# Back face of a Si(001) slab: response to a changed passivant, atom or face

## Setting and conventions

- Tetrahedral slab, back face cut along (001). Each back-face atom has two cut bonds, each closed by one pseudo-hydrogen.
- $m$: valence electrons of the back-face atom. $Z$: nuclear charge of the pseudo-hydrogen in units of $e$, equal to its electron number, so that each pseudo-hydrogen is neutral.
- An atom gives $m/4$ electrons to each of its four bonds.
- The front face is closed and adds no carriers, unless stated otherwise.
- $s$: surplus electrons per bond. $s>0$ means electrons above the gap, $s<0$ means holes below it.

## Baseline

A bond has one bonding level below the gap, which holds two electrons. For a cut bond

$$s=\frac m4+Z-2 .$$

No surplus, $s=0$, requires

$$Z=\frac{8-m}{4}.$$

Si has $m=4$, hence $Z=1$: ordinary hydrogen.

**Why one level per bond.** Model: one hybrid orbital per bond end, all at energy zero. The two hybrids of a bond couple by $-V_2$, the four hybrids of one atom by $-V_1$, with $V_1,V_2>0$.

- Bond part alone: one level at $-V_2$ and one at $+V_2$ per bond.
- Atom part alone: levels $-3V_1$ (once) and $+V_1$ (three times) per atom. A passivant contributes its own level $u$, with $-3V_1\le u\le V_1$.
- Weyl's inequality for the sum of two Hermitian matrices: the lower half of the levels stays at or below $-V_2+V_1$, the upper half at or above $V_2-3V_1$.
- For $V_1<V_2/2$ these ranges do not meet. The number of levels below the gap equals the number of bonds, cut ones included.

Check at zero in-plane wavevector: four layers, both faces passivated, 10 bonds per surface cell. Assumed $V_1/V_2$ = 0.2; assumed back-passivant level $u/V_2$ = −0.5. Diagonalisation gives the 10th level at −0.800 and the 11th at 0.445, in units of $V_2$. The shifted passivant level leaves the count unchanged.

Premise for all changes below: the gap stays open and keeps one level per bond below it.

## Question

Start from Si(001) with $Z=1$. Change one condition at a time. Which carriers appear, and how many?

- **A.** The passivant gets $Z=5/4$.
- **B.** The slab becomes a III–V compound whose back face consists of group-III atoms. Hydrogen stays.
- **C.** In the Si slab, the last atomic layer alone is replaced by group-III atoms. Hydrogen stays.
- **D.** The back face becomes (111), with one cut bond per face atom.
- **E.** $Z$ is too large by 0.01, and empty states on the front face take up the whole surplus.

## Prediction by reasoning

**A: electrons.** Si already supplies half of the pair. A passivant with more than one electron overfills the bond: $1/4$ electron per bond, $1/2$ per face atom. With $Z=3/4$ the sign flips and the size stays.

**B: holes, same size as A.** A group-III atom gives $3/4$, hydrogen gives 1, and $1/4$ is missing per cut bond. The uncut bonds are full, since $3/4+5/4=2$. Cure: $Z=5/4$. On a group-V face hydrogen would leave electrons instead, and the cure is $Z=3/4$.

**C: holes, twice as many as B.** The two bonds into the slab now join group III to Si and hold $3/4+1$ electrons. All four bonds of the face atom lack $1/4$, so one hole appears per face atom.

**D: no effect.** $Z=(8-m)/4$ contains no face index. The face matters once $Z$ is wrong, because it sets the number of cut bonds per area.

**E: an electron energy that rises towards the front.** Electrons leave the back, which becomes positive, and charge the front negatively. The rise grows linearly with the error in $Z$ and with the slab thickness.

## Calculation

**Areas.** With cubic cell edge $a$, the surface cell with one face atom has area $a^2/2$ on (001) and $\sqrt3\,a^2/4$ on (111). The surplus per area from the cut bonds is

$$n_{001}=\frac{4s}{a^2},\qquad n_{111}=\frac{4s}{\sqrt3\,a^2}.$$

All cases use one assumed edge $a$ = 0.54 nm, so the densities below are those of the model.

**Case C** needs the sum over all four bonds of the face atom:

$$2\left(\frac34+Z-2\right)+2\left(\frac34+1-2\right)=2Z-3 .$$

For $Z=1$ this is $-1$.

| Change | $s$ per cut bond | surplus per face atom | surplus per area (cm⁻²) |
|---|---|---|---|
| A: $Z=5/4$ on Si(001) | $+1/4$ | $+1/2$ | 3.43 × 10¹⁴ |
| B: III–V slab, group-III face, $Z=1$ | $-1/4$ | $-1/2$ | −3.43 × 10¹⁴ |
| C: group-III last layer on Si, $Z=1$ | $-1/4$ | $-1$ | −6.86 × 10¹⁴ |
| D: Si(111), $Z=1$ | $0$ | $0$ | $0$ |
| D with $Z=5/4$ | $+1/4$ | $+1/4$ | 1.98 × 10¹⁴ |

**Reading C.**

- $Z=5/4$ fills the cut bonds but leaves $-1/2$ per face atom, from the bonds into the slab.
- $Z=3/2$ makes the total zero: the surplus of the cut bonds fills the bonds behind them.
- The rule $Z=(8-m)/4$ therefore removes all carriers if the uncut bonds hold two electrons each. Otherwise the total must be counted.

**Reading D.** With the same wrong $Z$, the (111) face carries $1/\sqrt3$ of the (001) surplus per area.

The surplus per face atom is plotted against $Z$ for the four back faces, with the front face closed; positive values mean electrons, negative values holes. The two Si lines cross zero at the same $Z$, but the (111) line is half as steep because its face atom has one cut bond instead of two. The group-III last layer on Si runs parallel to the group-III face of the III–V slab and reaches zero only at a larger $Z$.

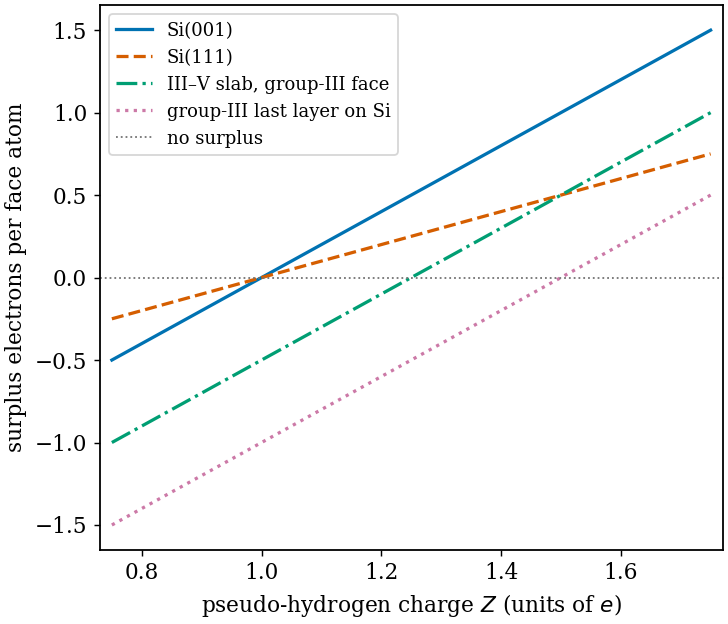

**Case E.** The error $\delta Z$ gives $s=\delta Z$ and $n=4\,\delta Z/a^2$. Treat the isolated slab as two uniform charge sheets, $+en$ at the back and $-en$ at the front, a distance $d$ apart in a medium of static dielectric constant $\varepsilon_r$. Gauss's law gives the field $en/(\varepsilon_0\varepsilon_r)$, directed from back to front. The electron energy rises from back to front by

$$\Delta U=\frac{e^2 n\,d}{\varepsilon_0\varepsilon_r}=\frac{4e^2\,\delta Z\,d}{\varepsilon_0\varepsilon_r a^2}.$$

Inputs: $\varepsilon_r$ = 11.7 (Si, 300 K, compiled value, Ioffe Institute) and an assumed sheet distance $d$ = 2 nm.

- Surplus moved to the front: $n$ = 1.37 × 10¹³ cm⁻².
- Energy rise: $\Delta U$ = 0.424 eV.
- $\Delta U$ reaches the Si band gap of 1.12 eV (300 K, compiled value, Wing 2021) at $d$ = 5.28 nm.

## Summary of signs

For cut bonds on (001), the surplus per face atom is $2s$, so

$$\frac{\partial(2s)}{\partial Z}=2,\qquad \frac{\partial(2s)}{\partial m}=\frac12 .$$

- Raising $Z$ or $m$ adds electrons; lowering either adds holes.
- One more valence electron per face atom is offset at the cut bonds by lowering $Z$ by $1/4$.
- Changing the face leaves the required $Z$ as it is and rescales the surplus per area that a wrong $Z$ produces.